\textbf{Question}

For a two-electron ion of nuclear charge $Z$ in its $1s^2$ ground state, the first three terms of the Hartree--Fock energy, in hartree, are
\begin{equation}\label{eq:three}
E_{\rm HF}\approx -Z^2+\frac58 Z+E_2,\qquad E_2=\frac{9}{32}\ln\frac34-\frac{13}{432}=-0.111003.
\end{equation}
I want to use this for Li$^+$. The derivation treats the electron repulsion as linear in the distortion of the orbital, so that each electron responds to the undistorted cloud of the other. Where does that assumption enter, what is the first correction without it, and how large is it at $Z=3$? Does it affect the statement that the correlation energy tends to a constant as $Z$ grows?

\medskip
\textbf{Answer}

The assumption discards a part of the repulsion that is quadratic in the distortion. Restoring it adds a term $E_3/Z$ to the energy and leaves both $E_2$ and the high-$Z$ correlation limit unchanged.

\textbf{Setting up the energy}

Take nonrelativistic electrons, a fixed point nucleus and Hartree atomic units. Both electrons occupy one real, spherical, normalised orbital $\phi$, with opposite spins. Measure lengths in units of $1/Z$ bohr and put $\lambda=1/Z$. Then $E_{\rm HF}$ is $Z^2$ times the minimum of
\begin{equation}
W=2\langle\phi|h|\phi\rangle+\lambda J,\qquad h=-\frac12\nabla^2-\frac1r,\qquad J=\iint\frac{\phi^2(r_1)\,\phi^2(r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{equation}
Orbitals and energies are taken to have expansions in powers of $\lambda$. At $\lambda=0$ the orbital is $\phi_0=e^{-r}/\sqrt\pi$, with eigenvalue $-1/2$. Write averages in this state as $\langle A\rangle=\int_0^\infty wA\,dr$, with $w=4r^2e^{-2r}$. The cloud $\phi_0^2$ produces the potential
\begin{equation}
v(r)=\frac1r-\Bigl(1+\frac1r\Bigr)e^{-2r},\qquad \langle v\rangle=\frac58 .
\end{equation}

Describe the distortion by a function $g(r)$:
\begin{equation}
\phi=\frac{(1+g)\,\phi_0}{\sqrt{1+\langle g^2\rangle}},\qquad \langle g\rangle=0 .
\end{equation}
Integration by parts gives $2\langle\phi|h|\phi\rangle=-1+\langle g'^2\rangle/(1+\langle g^2\rangle)$, where the prime means $d/dr$. The density changes by $\phi_0^2\,(2g+g^2-\langle g^2\rangle)+O(g^3)$. Inserting this in $J$ gives
\begin{equation}\label{eq:W}
W=-1+\frac58\lambda+\Bigl\{\langle g'^2\rangle+4\lambda\bigl\langle(v-\tfrac58)g\bigr\rangle\Bigr\}+\lambda B[g]+O(g^4,\lambda g^3),
\end{equation}
where the quadratic part of the repulsion is
\begin{equation}\label{eq:B}
B[g]=2\bigl\langle(v-\tfrac58)g^2\bigr\rangle+4\iint\frac{(g\phi_0^2)(r_1)\,(g\phi_0^2)(r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{equation}
The first term of $B$ is the energy of the second-order density change of each electron in the undistorted field of the other. The second is the mutual repulsion of the two first-order density changes.

\textbf{Where the assumption enters}

The assumption is the omission of $B$ from \eqref{eq:W}. The expression in braces is then minimised by $g=\lambda f$, where
\begin{equation}\label{eq:EL}
(wf')'=2w\,\bigl(v-\tfrac58\bigr).
\end{equation}
One integration from the origin gives
\begin{equation}
f'=\frac58-\frac{3}{8r}-\frac{3}{16r^2}+\Bigl(\frac12+\frac{3}{4r}+\frac{3}{16r^2}\Bigr)e^{-2r}.
\end{equation}
Multiplying \eqref{eq:EL} by $f$ and integrating shows that $2\langle vf\rangle=-\langle f'^2\rangle$. The braces therefore equal $\lambda^2E_2$, with $E_2=2\langle vf\rangle=-\langle f'^2\rangle$.

The integrand $wf'^2$ consists of $e^{-2r}$, $e^{-4r}$ and $e^{-6r}$ multiplied by powers from $r^{-2}$ to $r^2$. The non-negative powers integrate to $13/432$. Integrate the $r^{-2}$ terms by parts, whereupon their boundary terms cancel, and join them to the $r^{-1}$ terms:
\begin{equation}
E_2=-\frac{13}{432}-\frac{9}{32}\int_0^\infty\frac{e^{-2r}-2e^{-4r}+e^{-6r}}{r}\,dr .
\end{equation}
By Frullani's formula the integral is $\ln(4/3)$, which gives \eqref{eq:three}.

\textbf{The correlation limit}

Equation \eqref{eq:EL} is equivalent to $(h+\tfrac12)f\phi_0=-(v-\tfrac58)\phi_0$. Expanding $f\phi_0$ in eigenstates $|n\rangle$ of $h$ with energies $\varepsilon_n$, continuum included, gives
\begin{equation}
E_2=2\sum_{n\ne1s}\frac{|\langle n|v|1s\rangle|^2}{-\tfrac12-\varepsilon_n}.
\end{equation}
The operator $1/r_{12}$ couples $\psi_0=\phi_0(r_1)\phi_0(r_2)$ to the singlet with one electron in $1s$ and one in $n$ through the matrix element $\sqrt2\,\langle n|v|1s\rangle$. Hence $E_2$ is the single-excitation part of the second-order coefficient $\mathcal E_2$ of the full Schr\"odinger energy $E$. The terms $-Z^2+5Z/8$ are common to $E$ and $E_{\rm HF}$, so the correlation energy is
\begin{equation}\label{eq:corr}
E-E_{\rm HF}=\mathcal E_2-E_2+O(1/Z),
\end{equation}
and its limit is the double-excitation part of $\mathcal E_2$.

To put a number on it, use the Hylleraas bound for a real trial function $\chi$,
\begin{equation}
\mathcal E_2\le\langle\chi|h_1+h_2+1|\chi\rangle+2\langle\chi|r_{12}^{-1}-\tfrac58|\psi_0\rangle .
\end{equation}
Let $\chi$ be $\psi_0$ times a polynomial of degree at most two in $r_1+r_2$, two in $r_{12}$ and one in $(r_1-r_2)^2$. Minimising over the coefficients gives $\mathcal E_2\le -0.15756$, so the limit lies at or below $-0.04655$ hartree.

\textbf{Dropping the assumption}

Keep $B$ and write $g=\lambda f+\lambda^2 f_2+\dots$, where $f_2$ is the further distortion that $B$ causes. The expression in braces is quadratic in $g$ and stationary at $\lambda f$, so $f_2$ changes it by $\lambda^4\langle f_2'^2\rangle$. Also $\lambda B[g]=\lambda^3B[f]+O(\lambda^4)$, and the remainder in \eqref{eq:W} is of order $\lambda^4$. Thus $f_2$ drops out at third order:
\begin{equation}\label{eq:four}
E_{\rm HF}=-Z^2+\frac58Z+E_2+\frac{E_3}{Z}+O(Z^{-2}),\qquad E_3=B[f].
\end{equation}
The new term belongs to the $O(1/Z)$ remainder of \eqref{eq:corr} and vanishes in the limit.

To evaluate it, integrate $f'$ and fix the constant by $\langle f\rangle=0$:
\begin{equation}
f=\frac{5r}{8}+\frac{3(1-e^{-2r})}{16r}-\frac{e^{-2r}}{4}-\frac38\bigl[\gamma+\ln r-\operatorname{Ei}(-2r)\bigr]-\frac{23}{32}.
\end{equation}
Here $\gamma$ is Euler's constant and $\operatorname{Ei}(-x)=-\int_x^\infty e^{-t}\,dt/t$.

By Gauss's law, the double integral in \eqref{eq:B} equals $\int_0^\infty Q^2\,dr/r^2$, where $Q(r)=\int_0^r wf\,ds$ is the charge of the distribution $f\phi_0^2$ inside radius $r$. With $P=\int_r^\infty w\,ds=(1+2r+2r^2)e^{-2r}$, integration by parts gives $Q=-Pf-\int_r^\infty Pf'\,ds$, that is,
\begin{equation}
\begin{split}
Q={}&-Pf-\Bigl(\frac{5r^2}{8}+\frac{7r}{8}+\frac{3}{16}-\frac{3}{16r}\Bigr)e^{-2r}\\
&-\Bigl(\frac{r^2}{4}+\frac{3r}{4}+\frac{25}{32}+\frac{3}{16r}\Bigr)e^{-4r}+\frac38\bigl[\operatorname{Ei}(-4r)-\operatorname{Ei}(-2r)\bigr].
\end{split}
\end{equation}
Two one-dimensional quadratures remain:
\begin{equation}
\begin{split}
E_3&=2\int_0^\infty w\,\bigl(v-\tfrac58\bigr)f^2\,dr+4\int_0^\infty\frac{Q^2}{r^2}\,dr\\
&=-0.043543+0.042487=-0.001055.
\end{split}
\end{equation}
The two contributions have opposite signs, and their sum is 2.5\% of the second in magnitude. Keeping the mutual repulsion of the density changes without the first term would give a correction of the wrong sign and about 40 times too large.

The two quadratures for $E_3$ nearly cancel, but not point by point, as the plot of their integrands and their sum against the scaled radius $r$ shows; none of the curves depends on $Z$. The mutual repulsion $4Q^2/r^2$ is positive everywhere, whereas $2w(v-\tfrac58)f^2$ turns negative beyond $r=1.35$, where $v$ falls below $5/8$. Their sum has a positive inner lobe and a negative outer lobe of almost equal area, which leave only $E_3=-0.001055$.

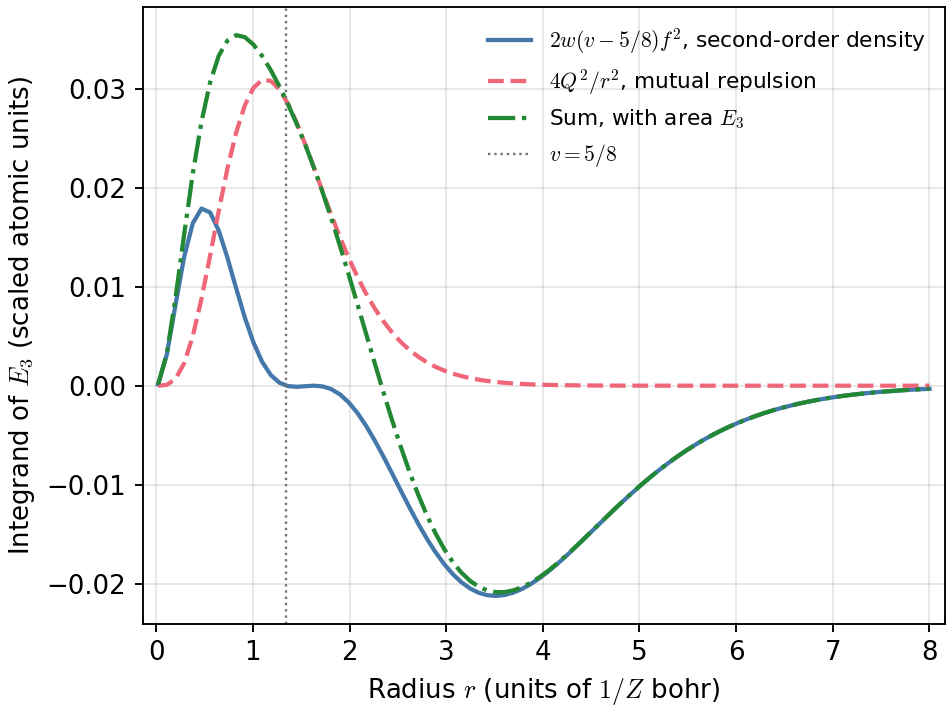

\textbf{Size for Li$^+$}

At $Z=3$, equation \eqref{eq:four} gives, in hartree:

\begin{center}
\begin{tabular}{lrr}
Term & Value & Running sum\\
\hline
$-Z^2$ & $-9.000000$ & $-9.000000$\\
$5Z/8$ & $1.875000$ & $-7.125000$\\
$E_2$ & $-0.111003$ & $-7.236003$\\
$E_3/Z$ & $-0.000352$ & $-7.236355$
\end{tabular}
\end{center}

For a check that uses no expansion in $\lambda$, solve the Fock equation $(h+\lambda v_\phi)\phi=\varepsilon\phi$, where $v_\phi$ is the potential of $\phi^2$. Iteration to self-consistency at $\lambda=1/3$, in the basis $e^{-\zeta_kr}$ with $\zeta_k=\tfrac35(\tfrac43)^k$ and $k=0,\dots,5$, gives $-7.236415$ hartree. This lies $0.000412$ hartree below the three-term value, and $E_3/Z$ accounts for 85\% of that difference.

For nonrelativistic Li$^+$ with a fixed point nucleus, the first correction therefore lowers the three-term Hartree--Fock energy by $0.000352$ hartree, or 9.6 meV. That is 0.32\% of $|E_2|$ and less than one percent of the magnitude of the high-$Z$ correlation energy.